A metal's occupations jump at the Fermi energy, so sums over k points converge slowly. Smearing rounds the jump over a numerical width $\sigma$, at the price of an error of its own. Cold smearing uses a rounding shaped to reduce that error. The test here is a model tight-binding chain with 2/3 electron per site: $A$ is its computed free energy and $E_0$ its exact energy without smearing.

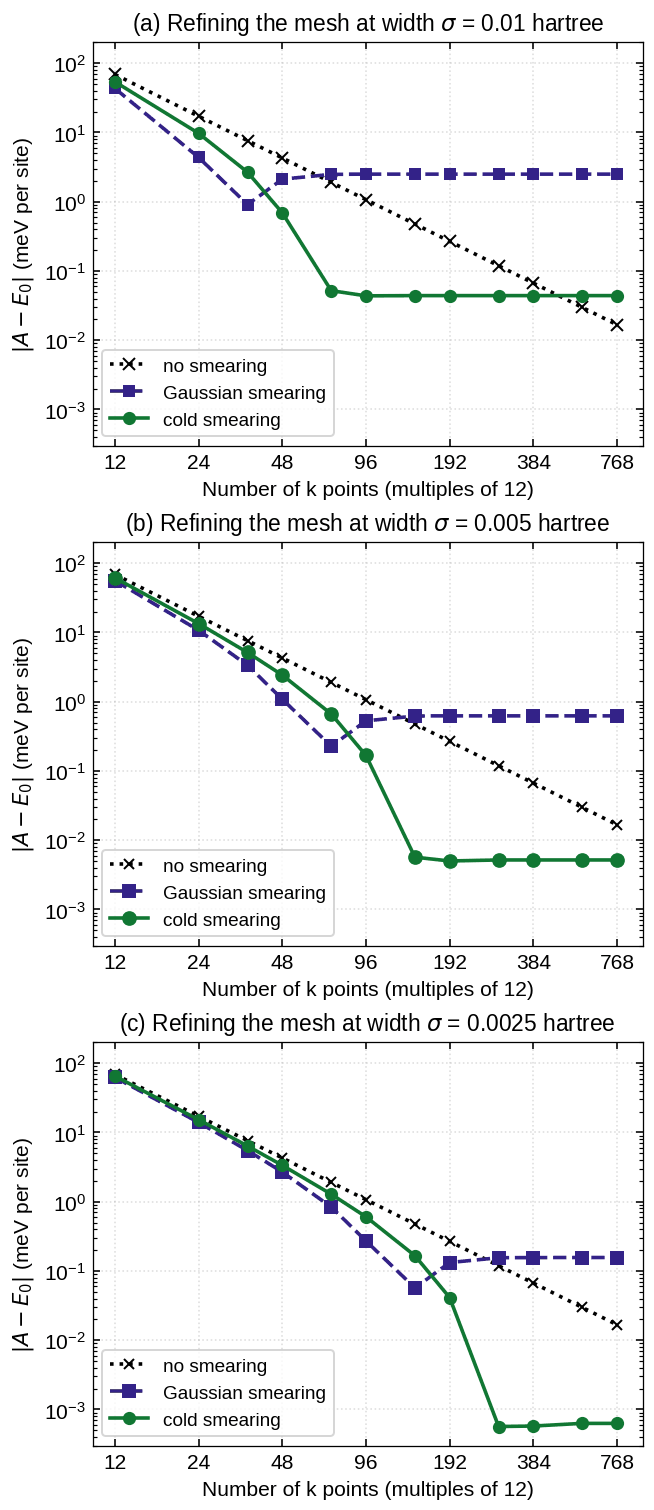

**Exercise.** You need an error below 0.1 meV per site that stays there on every finer mesh drawn.

1. What is the smallest sufficient mesh without smearing, and with cold smearing at the best of the three widths?
2. Does any of the three widths suffice for Gaussian smearing? If not, estimate the width whose plateau lies at 0.1 meV, and the smallest of the drawn meshes that then suffices. What does each smearing save?

**Solution.**

1. The dotted line is still just above $10^{-1}$ at 288 points and passes below it at 384. The green curve does best in panel (a), where 72 points suffice. Narrower widths have lower green plateaus, but need finer meshes to reach them.

2. None suffices. In panel (c) one blue square, at 144 points, dips below the limit, but there a positive mesh error partly cancels a negative smearing error. Refining the mesh removes the cancellation, and the curve rises to about 0.16 meV.

   From panel to panel, halving $\sigma$ lowers the blue plateau about fourfold, so it scales as $\sigma^2$. The required width is just under

   $$\sigma\approx0.0025\sqrt{\frac{0.1}{0.16}}\approx0.002\ \text{hartree}.$$

   The mesh need not reach the plateau, only bring the error below its level. In panel (c) the blue curve first does so near 110 points. Halving $\sigma$ doubles this number, so here

   $$n\approx110\times\frac{0.0025}{0.002}\approx140.$$

   The next drawn mesh has 144 points. Gaussian smearing thus cuts the mesh from 384 points by a factor of about 2.7, cold smearing by about five. This holds for the meshes drawn: multiples of 12 always place k points exactly at the Fermi energy, which keeps the dotted line so regular.